# Surface tension and viscosity from an oscillating levitated drop

## Problem

A drop of liquid silicon floats in microgravity at $T$ = 1700 K. It is given a small axisymmetric deformation and released, and then oscillates freely in its lowest shape mode. The readings below are made up for the exercise, so the results describe a model drop and are not measured properties of silicon.

| Quantity | Reading | Standard uncertainty |
|---|---|---|
| Mass $M$ | 0.5 g | 0.001 g |
| Radius at rest $R$ | 3.6 mm | 0.02 mm |
| Frequency $f$ | 35 Hz | 0.05 Hz |
| Amplitude $A_1$ of the polar radius at $t=0$ | 50 µm | 1 µm |
| Amplitude $A_2$ at $t=\Delta t$ | 20 µm | 1 µm |

The interval is $\Delta t$ = 10 s and is taken as free of error. The errors of the readings are independent.

1. Derive the frequency and the amplitude decay rate of the shape mode of degree $l$.
2. Find the density $\rho$, the surface tension $\gamma$ and the dynamic viscosity $\mu$.
3. Check the smallness premises against the results.
4. Find the uncertainties of $\gamma$ and $\mu$.
5. Predict the frequency and decay rate of the next mode.

**Premises**

- The liquid is incompressible and Newtonian, with uniform and constant $\rho$, $\gamma$, $\mu$. The mass is constant.
- The drop is uncharged and does not rotate. No external field or surrounding gas acts on it, and it has no flow other than the oscillation.
- The surface carries a tension but no elasticity or viscosity of its own.
- The amplitude is small compared with $R$; energies are kept to second order in it.
- The viscosity is weak: $\delta=\sqrt{2\nu/\omega}\ll R/l$ for a mode of degree $l$ and angular frequency $\omega$, with $\nu=\mu/\rho$.

**Convention.** The decay rate $\Gamma$ refers to the amplitude, $A\propto e^{-\Gamma t}$. The energy decays at $2\Gamma$.

## Solution

### 1. Frequency and decay rate

**Shape.** In spherical coordinates, with $P_l$ the Legendre polynomial of degree $l\ge1$, write the surface as

$$r_s(\theta,t)=R_0+a(t)\,P_l(\cos\theta).$$

Since $P_l(1)=1$, $a$ is the displacement of the pole to first order. Let $\langle\cdot\rangle$ denote the average over solid angle. The orthogonality relations of the Legendre functions give

$$\langle P_l\rangle=0,\qquad \langle P_l^2\rangle=\frac1{2l+1},\qquad \left\langle\left(\frac{dP_l}{d\theta}\right)^2\right\rangle=\frac{l(l+1)}{2l+1}.$$

**Volume constraint.** To second order in $a$,

$$V=\frac{4\pi}{3}\langle r_s^3\rangle=\frac{4\pi}{3}\left(R_0^3+\frac{3R_0a^2}{2l+1}\right).$$

Setting $V=4\pi R^3/3$ fixes

$$R_0=R-\frac{a^2}{(2l+1)R}.$$

This shift is of second order, so it enters the surface energy.

**Surface energy.** The area is

$$S=4\pi\left\langle r_s\sqrt{r_s^2+(\partial_\theta r_s)^2}\right\rangle\simeq4\pi\left\langle r_s^2+\tfrac12(\partial_\theta r_s)^2\right\rangle .$$

Insert $r_s$ and $R_0$:

$$S-4\pi R^2=\frac{4\pi a^2}{2l+1}\left[-2+1+\frac{l(l+1)}2\right]=\frac{2\pi(l-1)(l+2)}{2l+1}\,a^2 .$$

The excess energy $U=\gamma(S-4\pi R^2)$ is that of a spring:

$$U=\tfrac12k_la^2,\qquad k_l=\frac{4\pi\gamma\,(l-1)(l+2)}{2l+1}.$$

Degree $l=1$ is a translation and has $k_1=0$. Degree $l=0$ would change the volume. The lowest shape mode is therefore $l=2$.

**Kinetic energy.** First set $\mu=0$. By Kelvin's circulation theorem a flow started from rest stays irrotational, so $\mathbf v=\nabla\phi$, and incompressibility gives $\nabla^2\phi=0$. The solution that is regular at the centre and obeys the linearised surface condition $\partial_r\phi=\dot aP_l$ at $r=R$ is

$$\phi=\frac{R\dot a}{l}\left(\frac rR\right)^lP_l(\cos\theta).$$

Green's first identity turns the volume integral into a surface integral:

$$K=\frac\rho2\int v^2\,dV=\frac\rho2\oint\phi\,\partial_r\phi\,dS=\tfrac12m_l\dot a^2,\qquad m_l=\frac{4\pi\rho R^3}{l(2l+1)}.$$

**Frequency.** Conservation of $E=K+U$ gives $m_l\ddot a+k_la=0$, hence

$$\omega_l^2=\frac{k_l}{m_l}=l(l-1)(l+2)\,\frac{\gamma}{\rho R^3}.\tag{1}$$

**Flow at weak viscosity.** The potential flow also solves the linearised Navier–Stokes equation in the interior, because $\mu\nabla^2\mathbf v=\mu\nabla(\nabla^2\phi)=0$. It has a shear stress at $r=R$, however, where a free surface requires none.

A vortical flow cancels this stress. Its vorticity obeys a diffusion equation with diffusivity $\nu$, so at frequency $\omega$ it dies out over the depth $\delta$. Its strain rate is of the order of the one it cancels. The potential flow, with $\phi\propto r^l$, reaches to a depth of order $R/l$. The vortical flow's share of the dissipation is thus of order $l\delta/R$, and to leading order in this ratio the dissipation is that of the potential flow.

**Dissipation.** A Newtonian incompressible liquid dissipates the power

$$D=2\mu\int e_{ij}e_{ij}\,dV,\qquad e_{ij}=\tfrac12(\partial_iv_j+\partial_jv_i),$$

with repeated indices summed. Here $e_{ij}=\partial_i\partial_j\phi$, and $\nabla^2\phi=0$ gives $\nabla^2(v^2)=2e_{ij}e_{ij}$. By the divergence theorem,

$$D=\mu\oint\partial_r(v^2)\,dS .$$

The angular average of the squared speed is

$$\langle v^2\rangle=\dot a^2\left(\frac rR\right)^{2l-2}\left\langle P_l^2+\frac1{l^2}\left(\frac{dP_l}{d\theta}\right)^2\right\rangle=\frac{\dot a^2}{l}\left(\frac rR\right)^{2l-2}.$$

Differentiate at $r=R$ and multiply by $4\pi R^2\mu$:

$$D=b_l\dot a^2,\qquad b_l=\frac{8\pi\mu R\,(l-1)}{l}.$$

**Decay rate.** For $\Gamma_l\ll\omega_l$, average over one cycle (overbar). A harmonic oscillator has $m_l\overline{\dot a^2}=E$, so

$$\frac{dE}{dt}=-\overline D=-\frac{b_l}{m_l}E .$$

Since $E\propto A^2$, the amplitude decays at half this rate:

$$\Gamma_l=\frac{b_l}{2m_l}=(l-1)(2l+1)\,\frac{\mu}{\rho R^2}.\tag{2}$$

**Lowest mode.** Put $l=2$ and $\rho R^3=3M/4\pi$ in (1) and (2):

$$\boxed{\;\omega_2^2=\frac{32\pi\gamma}{3M},\qquad \Gamma_2=\frac{5\mu}{\rho R^2}\;}$$

With $\omega_2=2\pi f$, solve for the liquid's properties:

$$\gamma=\frac{3\pi}{8}Mf^2,\qquad \mu=\frac{3M\Gamma_2}{20\pi R},\qquad \Gamma_2=\frac{\ln(A_1/A_2)}{\Delta t}.\tag{3}$$

The surface tension follows from mass and frequency, without the radius. The viscosity needs the radius as well.

### 2. Numbers

Density:

$\rho=3M/(4\pi R^3)$ = 3 × (5.00 × 10⁻⁴ kg) / [4π × (0.00360 m)³] = **2560 kg/m³**.

Surface tension:

$\gamma$ = (3π/8) × (5.00 × 10⁻⁴ kg) × (35 s⁻¹)² = **0.722 N/m**,

where 1 kg s⁻² = 1 N/m.

Decay rate:

$\Gamma_2$ = ln(50 µm / 20 µm) / (10 s) = 0.0916 s⁻¹.

The amplitude falls by a factor $e$ in $1/\Gamma_2$ = 10.9 s.

Viscosity:

$\mu$ = 3 × (5.00 × 10⁻⁴ kg) × (0.0916 s⁻¹) / [20π × (0.00360 m)] = **0.608 mPa s**,

where 1 kg m⁻¹ s⁻¹ = 1 Pa s. The kinematic viscosity is $\nu$ = 2.38 × 10⁻⁷ m²/s.

### 3. Smallness premises

- Amplitude: $A_1/R$ = 0.014.
- Viscous layer: $\omega_2$ = 220 s⁻¹ gives $\delta$ = 46.5 µm, so for $l=2$ the ratio $l\delta/R$ = 0.026.
- Slow decay: inserting $\nu=\omega_2\delta^2/2$ in (2) gives $\Gamma_2/\omega_2=\tfrac52(\delta/R)^2$ = 4.2 × 10⁻⁴.

All three ratios are small compared with 1, as the derivation requires. The third relation shows that, for this mode, slow decay follows from $\delta\ll R$.

### 4. Uncertainties

Let $u_x$ be the standard uncertainty of $x$. Linear propagation of independent errors through (3) gives

$$\left(\frac{u_\gamma}{\gamma}\right)^2=\left(\frac{u_M}{M}\right)^2+\left(\frac{2u_f}{f}\right)^2,$$

$$\left(\frac{u_\mu}{\mu}\right)^2=\left(\frac{u_M}{M}\right)^2+\left(\frac{u_R}{R}\right)^2+\left(\frac{u_\Gamma}{\Gamma_2}\right)^2,$$

$$\frac{u_\Gamma}{\Gamma_2}=\frac{\sqrt{(u_A/A_1)^2+(u_A/A_2)^2}}{\ln(A_1/A_2)} .$$

The relative uncertainties are 0.35 % for $\gamma$ and 5.9 % for $\mu$. With the errors of the readings alone,

$\gamma$ = (0.7216 ± 0.0025) N/m,

$\mu$ = (0.608 ± 0.036) mPa s.

The two amplitude readings supply 99.0 % of the variance of $\mu$, so they set its precision.

### 5. Next mode

In ratios of (1), and in ratios of (2), the properties of the liquid cancel:

$$\frac{\omega_3}{\omega_2}=\sqrt{\frac{30}{8}}=\frac{\sqrt{15}}2,\qquad \frac{\Gamma_3}{\Gamma_2}=\frac{14}{5}.$$

The $l=3$ mode therefore has the frequency $\omega_3/2\pi$ = **67.8 Hz** and the decay rate $\Gamma_3$ = **0.257 s⁻¹**.

If both modes are excited, the ratio of the $l=3$ amplitude to the $l=2$ amplitude is multiplied during $\Delta t$ by $e^{-(\Gamma_3-\Gamma_2)\Delta t}$ = 0.192. The motion thus tends to the $l=2$ mode, to which (3) applies.

On a logarithmic scale each amplitude falls along a straight line in time, and the line for $l=3$ is steeper than that for $l=2$ by the factor $14/5$. The plot shows $A_1e^{-\Gamma_l t}$ for these two modes of the drop, both started at $A_1$ = 50 µm. The $l=2$ line passes through the two readings that fix $\Gamma_2$; at $\Delta t$ = 10 s it stands at 20 µm, while the $l=3$ amplitude is already down to 3.8 µm.

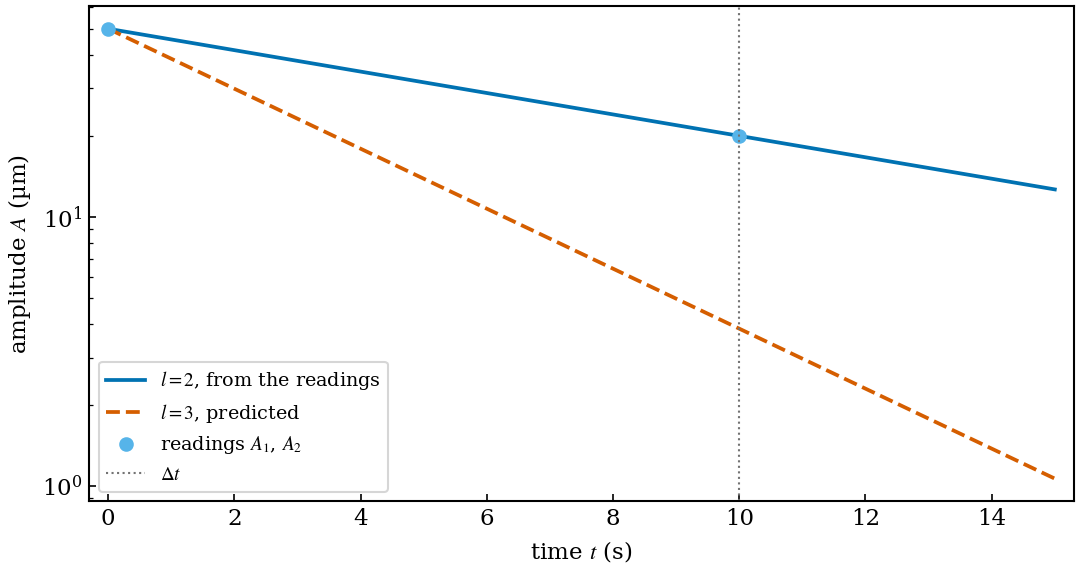

